\section*{Non-adiabatic shift and width of a zone-centre optical phonon in a metal}

\paragraph{What is assumed.}
Let $u$ be an optical displacement, the same in every cell, with reduced mass $M$ per cell. The label $k$ collects wave vector, band and spin, and $\sum_k$ is the sum over states divided by the number of cells. Amplitudes vary as $e^{-i\omega t}$, so damping means $\mathrm{Im}\,\omega<0$. The results hold under four premises.
\begin{enumerate}
\item The mode is non-polar, moves classically, is treated in linear response, and has no damping besides that derived here.
\item The electrons are independent, with levels $\varepsilon_k(u)=\varepsilon_k+D_ku+\frac12\varepsilon_k''u^2$. Each state follows $u$ without interband transitions, so interband mixing is contained in $\varepsilon_k(u)$. Degenerate states are chosen to diagonalise the coupling.
\item Collisions relax the occupations $f_k$, with one constant time $\tau$, towards the Fermi distribution of the instantaneous levels, at fixed temperature and electron number.
\item The electrons are degenerate: the equilibrium distribution $f^0$ gives $w_k=-\partial f^0/\partial\varepsilon_k=\delta(\varepsilon_k-E_F)$.
\end{enumerate}
The density of states per cell, with both spins counted, and the Fermi-surface average are
\begin{equation}
N=N(E_F)=\sum_k w_k,\qquad \langle X\rangle=\frac1N\sum_k w_kX_k .
\end{equation}

\paragraph{Which part of the Born--Oppenheimer separation is given up.}
The separation requires both the states and their occupations to follow the nuclei. Premise 2 keeps the first requirement. A uniform displacement preserves the lattice periodicity and conserves crystal momentum, so it cannot move an electron from one wave vector to another. The occupations therefore change through collisions, and premise 3 replaces the second requirement by a delay $\tau$.

\paragraph{What the reference frequency means.}
With $U(u)$ the remaining lattice energy per cell, the Hellmann--Feynman theorem gives $M\ddot u=-U'(u)-\sum_kf_k\,d\varepsilon_k/du$. Put $f_k=f_k^0+\delta f_k$. The constant force $-U'(0)-\sum_kf_k^0D_k$ vanishes at equilibrium, and the linear terms are
\begin{equation}\label{eq:motion}
M\ddot u=-M\omega_0^2u-\sum_kD_k\,\delta f_k,\qquad
M\omega_0^2=U''(0)+\sum_kf_k^0\varepsilon_k'' .
\end{equation}
Thus $\omega_0$, taken real and positive, is the frequency at frozen occupations.

\paragraph{Why a variance appears.}
At displacement $u$ the Fermi distribution differs from $f_k^0$ by $-w_k(D_ku-\delta\mu)$, where $\delta\mu$ is the change of chemical potential. Conservation of electron number makes the sum of these differences zero, so $\delta\mu=\langle D\rangle u$. The occupations relax towards
\begin{equation}
\delta f_k^{\mathrm{eq}}=-w_kd_ku,\qquad d_k=D_k-\langle D\rangle .
\end{equation}
Since $\langle d\rangle=0$, the sum needed in the force is
\begin{equation}\label{eq:variance}
\sum_kw_kD_kd_k=N\sigma^2,\qquad \sigma^2=\langle D^2\rangle-\langle D\rangle^2 .
\end{equation}
A common shift of all levels redistributes no electrons and drops out. Moreover, $N\langle D\rangle$ is minus the derivative of the electron number with respect to $u$ at fixed chemical potential. That number is invariant under the crystal symmetry, so it has no term linear in a coordinate belonging to a non-trivial irreducible representation. For such a mode $\sigma^2=\langle D^2\rangle$.

\paragraph{The adiabatic frequency.}
Inserting $\delta f_k=\delta f_k^{\mathrm{eq}}$ in Eq.~\eqref{eq:motion} gives the Born--Oppenheimer value
\begin{equation}\label{eq:adiabatic}
\omega_A^2=\omega_0^2(1-\eta),\qquad \eta=\frac{N\sigma^2}{M\omega_0^2}.
\end{equation}
Electrons pass from raised to lowered levels, which reduces the energy per cell by $\frac12N\sigma^2u^2$ and softens the mode. We take $0<\eta<1$.

\paragraph{From the delay to the self-energy.}
Premise 3 reads
\begin{equation}
\tau\,\frac{d\,\delta f_k}{dt}+\delta f_k=-w_kd_ku .
\end{equation}
Multiply by $e^{t/\tau}$, integrate from the remote past and use Eq.~\eqref{eq:variance}. The force due to the redistribution becomes
\begin{equation}\label{eq:force}
F(t)=-\sum_kD_k\,\delta f_k=N\sigma^2\int_0^\infty\frac{dt'}{\tau}\,e^{-t'/\tau}\,u(t-t').
\end{equation}
For $u\propto e^{-i\omega t}$ this is $F=N\sigma^2u/(1-i\omega\tau)$, and Eq.~\eqref{eq:motion} turns into
\begin{equation}\label{eq:dispersion}
\omega^2=\omega_0^2-\frac{N\sigma^2}{M}\,\frac{1}{1-i\omega\tau}.
\end{equation}
Define the self-energy $\Pi$, an energy, by $(\hbar\omega)^2=(\hbar\omega_0)^2+2\hbar\omega_0\Pi(\omega)$. Define the coupling $g_k=d_k\sqrt{\hbar/(2M\omega_0)}$ as the level shift at the zero-point amplitude. Then
\begin{equation}\label{eq:selfenergy}
\Pi(\omega)=-\frac{N\langle g^2\rangle}{1-i\omega\tau}
=-N\langle g^2\rangle\,\frac{i}{\omega\tau+i}.
\end{equation}
Its pole at $\omega=-i/\tau$ lies in the lower half-plane, as the retarded integral in Eq.~\eqref{eq:force} requires.

\paragraph{When $\omega$ may be replaced by $\omega_0$ in the self-energy.}
With $z=\omega/\omega_0$ and $x=\omega_0\tau$, Eq.~\eqref{eq:dispersion} is $z^2=1-\eta/(1-izx)$. Insert $z=1+\eta z_1+\eta^2z_2+\dots$ and compare powers of $\eta$:
\begin{equation}
2z_1=-\frac1{1-ix},\qquad 2z_2+z_1^2=-\frac{ix\,z_1}{(1-ix)^2}.
\end{equation}
The solutions are
\begin{equation}\label{eq:expansion}
z_1=-\frac{1+ix}{2(1+x^2)},\qquad z_2=\frac{3ix-1}{8(1-ix)^3}.
\end{equation}
Because $|3ix-1|\le3|1-ix|$ and $|1-ix|\ge1$, we have $|z_2/z_1|\le3/4$ for every $x$. The condition $\eta\ll1$ therefore makes the second-order term small against the first at any $\tau$. Keeping $z_1$ alone is the replacement $\hbar\omega=\hbar\omega_0+\Pi(\omega_0)$.

\paragraph{The shift and the width.}
Define the shift $\Delta=\mathrm{Re}\,\omega-\omega_A$ and the width $\Gamma=-2\,\mathrm{Im}\,\omega$. The energy of the oscillation decays as $e^{-\Gamma t}$, and the squared Fourier transform of the decaying amplitude is a Lorentzian of full width $\Gamma$ at half maximum. To first order in $\eta$, Eqs.~\eqref{eq:adiabatic} and \eqref{eq:expansion} give $\omega_A=\omega_0(1-\eta/2)$ and $\mathrm{Re}\,\omega=\omega_0-\eta\omega_0/[2(1+x^2)]$. Their difference and the imaginary part of $z_1$ are the result:
\begin{equation}\label{eq:result}
\Delta=\Delta_\infty\frac{x^2}{1+x^2},\qquad
\Gamma=2\Delta_\infty\frac{x}{1+x^2},\qquad
\Delta_\infty=\frac{\eta\omega_0}{2}=\frac{N\sigma^2}{2M\omega_0}.
\end{equation}

\paragraph{Why the shift is upward although the real part of $\Pi$ is negative.}
For $x\gg1$ the occupations cannot respond within a period and $\Pi$ tends to zero. The softening contained in $\omega_A$ is lost, so the mode lies at $\omega_0$, above the adiabatic value by $\Delta_\infty$. Its width tends to zero as $\Gamma\simeq\eta/\tau$. For $x\ll1$ the occupations keep up and the static value returns, with $\Delta\simeq\Delta_\infty x^2$ and $\Gamma\simeq N\sigma^2\tau/M$.

The derivative of $x/(1+x^2)$ vanishes at $x=1$. There the width takes its maximum $\Delta_\infty$ and the shift is half complete. Eliminating $x$ from Eq.~\eqref{eq:result}, and dividing its first two members, gives
\begin{equation}
\left(\Delta-\frac{\Delta_\infty}{2}\right)^2+\left(\frac\Gamma2\right)^2=\frac{\Delta_\infty^2}{4},
\qquad \frac{2\Delta}{\Gamma}=\omega_0\tau .
\end{equation}
As $\tau$ varies, the point $(\Delta,\Gamma/2)$ traces a semicircle, and the ratio of shift to width fixes $\tau$ independently of the coupling.

\paragraph{Where the energy goes.}
For a prescribed motion $u=u_0\cos\omega_0t$, Eq.~\eqref{eq:force} gives
\begin{equation}
F=N\sigma^2u_0\,\frac{\cos\omega_0t+x\sin\omega_0t}{1+x^2}.
\end{equation}
The cosine term changes the stiffness, and the sine term opposes the velocity. Averaged over a period, the power delivered to the electrons is
\begin{equation}
-\overline{F\dot u}=\frac{N\sigma^2u_0^2\,\omega_0\,x}{2(1+x^2)}.
\end{equation}
Division by the oscillator energy $\frac12M\omega_0^2u_0^2$ reproduces $\Gamma$ of Eq.~\eqref{eq:result}, including its factor 2. The loss vanishes at small $x$ because the lag vanishes, and at large $x$ because the redistribution vanishes.

\paragraph{How near to the zone centre one must be.}
Let $u\propto e^{i\mathbf q\cdot\mathbf r-i\omega t}$, with $q$ small enough for the semiclassical Boltzmann equation and for $D_k$ to keep its zone-centre value. Assume that $D_k$ averages to zero over each slice of the Fermi surface with fixed $\mathbf q\cdot\mathbf v_k$, where $\mathbf v_k$ is the band velocity. Adding the drift of the electrons and the force $-i\mathbf qD_ku$ on them gives
\begin{equation}
\left(-i\omega+i\mathbf q\cdot\mathbf v_k+\frac1\tau\right)\delta f_k
=-\left(i\mathbf q\cdot\mathbf v_k+\frac1\tau\right)w_kD_ku .
\end{equation}
The solution is $\delta f_k=-w_kD_ku\,r_k$, with
\begin{equation}
r_k(\mathbf q,\omega)=\frac{1+i\,\mathbf q\cdot\mathbf v_k\tau}{1-i\omega\tau+i\,\mathbf q\cdot\mathbf v_k\tau}.
\end{equation}
It carries no net charge on any slice, which is consistent with omitting an electric field and a local change of chemical potential. Setting $\omega=0$ first gives $r_k=1$ at every $q$, the adiabatic response. Setting $q=0$ first gives $1/(1-i\omega\tau)$, which tends to zero without collisions. For $\tau\to\infty$ the two limits therefore do not commute.

The departure from the zone-centre response is
\begin{equation}
r_k(\mathbf q,\omega)-r_k(0,\omega)=\frac{\omega\tau^2\,\mathbf q\cdot\mathbf v_k}{(1-i\omega\tau)(1-i\omega\tau+i\,\mathbf q\cdot\mathbf v_k\tau)}.
\end{equation}
Let $v_F$ be the largest Fermi speed and let $\omega>qv_F$ be real. Each factor in the denominator is at least as large in modulus as its imaginary part, so the departure is at most $qv_F/(\omega-qv_F)$ in modulus. Hence for $q\ll\omega_0/v_F$ the correction to Eq.~\eqref{eq:selfenergy} at the mode frequency is small compared with $N\langle g^2\rangle$.

\paragraph{Numerical illustration: a model of boron-doped diamond.}
Passing to holes reverses the signs of the level energies and of $D_k$, which leaves $N$ and $\sigma^2$ unchanged. Take a degenerate gas of $p=1$ holes per nm$^3$. The model has two carbon atoms of mass 12.011~amu in a cell of assumed volume $\Omega=11$~\AA$^3$. The coordinate $u$ is their relative displacement along a cube axis, so $M$ is half the atomic mass. For $\omega_0/2\pi c$ we adopt the optical phonon wavenumber of diamond, 1332~cm$^{-1}$ (compiled value, arXiv:cond-mat/0412643), and assume that doping leaves this frozen-occupation value unchanged.

The holes fill one parabolic band of assumed mass $m^*=0.7\,m_e$, with an assumed relaxation time $\tau=10$~fs. The assumed coupling is $D_k=D_0\sin^2\theta\,\sin2\phi$, with $D_0=15$~eV/\AA, where $\theta$ and $\phi$ are the polar angles of the wave vector about the displacement axis. All results below belong to this model.

Since $p\propto E_F^{3/2}$ and $N=\Omega\,dp/dE_F$,
\begin{equation}
E_F=\frac{\hbar^2k_F^2}{2m^*},\qquad k_F=(3\pi^2p)^{1/3},\qquad N=\frac{3p\,\Omega}{2E_F}.
\end{equation}
These give $E_F=0.521$~eV and $N=0.0317$~eV$^{-1}$ per cell. The spherical average of $\sin^4\theta$ is $8/15$, and the azimuthal averages of $\sin2\phi$ and $\sin^22\phi$ are 0 and $1/2$. Therefore $\langle D\rangle=0$ and $\sigma^2=4D_0^2/15=60$~eV$^2$/\AA$^2$. With $M\omega_0^2=39.2$~eV/\AA$^2$ we obtain
\begin{equation}
\eta=0.0485,\qquad x=2.51,\qquad \frac{\Delta_\infty}{2\pi c}=32.3\ \mathrm{cm}^{-1}.
\end{equation}
For $\mathbf q$ along the displacement axis the slices are circles of fixed $\theta$, on which $D_k$ averages to zero. With $v_F=\hbar k_F/m^*$, the zone-centre result then applies for $q\ll\omega_0/v_F=0.490$~nm$^{-1}$.

To check the expansion in $\eta$, put $s=-iz$ in Eq.~\eqref{eq:dispersion}, which becomes
\begin{equation}\label{eq:cubic}
xs^3+s^2+xs+1-\eta=0 .
\end{equation}
Here $x>1$, so the left side increases monotonically for real $s$. There is one real root, $s_0=-0.3817$, and the complex pair describes the phonon. The sum of the roots is $-1/x$ and their product is $-(1-\eta)/x$, whence
\begin{equation}
\Gamma=\omega_0\left(\frac1x+s_0\right),\qquad
(\mathrm{Re}\,\omega)^2=-\frac{(1-\eta)\,\omega_0^2}{xs_0}-\frac{\Gamma^2}{4}.
\end{equation}
The table lists angular frequencies divided by $2\pi c$, in cm$^{-1}$.
\begin{center}
\begin{tabular}{lcc}
 & first order in $\eta$ & Eqs.~\eqref{eq:adiabatic} and \eqref{eq:cubic}\\
\hline
adiabatic frequency $\omega_A$ & 1299.7 & 1299.3\\
mode frequency $\mathrm{Re}\,\omega$ & 1327.6 & 1327.7\\
shift $\Delta$ & 27.9 & 28.4\\
width $\Gamma$ & 22.2 & 22.5
\end{tabular}
\end{center}
The two calculations of shift and width agree to within 3 per cent. At first order, the delay of the holes removes 86 per cent of the adiabatic softening and gives the mode a width of 22.2~cm$^{-1}$.

The shift and the width of Eq.~\eqref{eq:result}, divided by $2\pi c$, are plotted against $\tau$ at fixed $\eta=0.0485$ and $\omega_0/2\pi c=1332$~cm$^{-1}$. The shift rises from zero in the adiabatic limit to $\Delta_\infty/2\pi c=32.3$~cm$^{-1}$ at frozen occupations, while the width peaks at that same value at $\tau=1/\omega_0=3.99$~fs and vanishes in both limits. The assumed $\tau=10$~fs lies beyond the peak, where the shift is nearly complete but the width is still comparable with it.

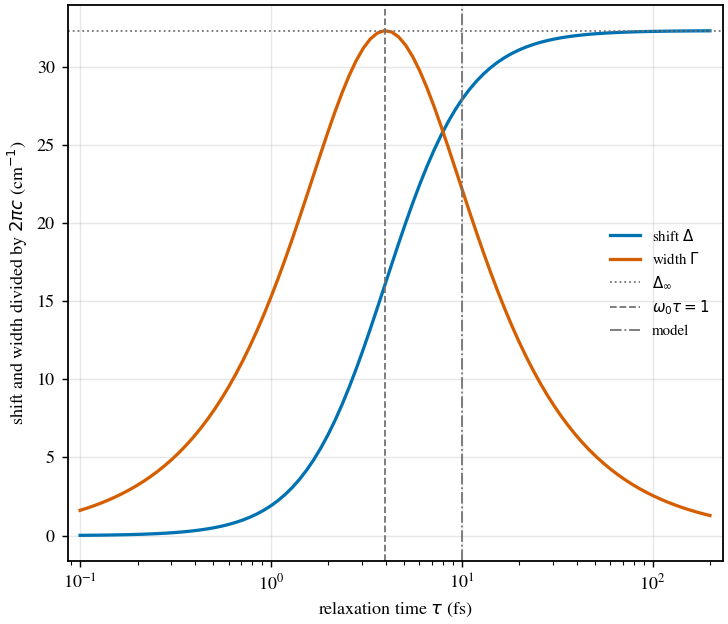

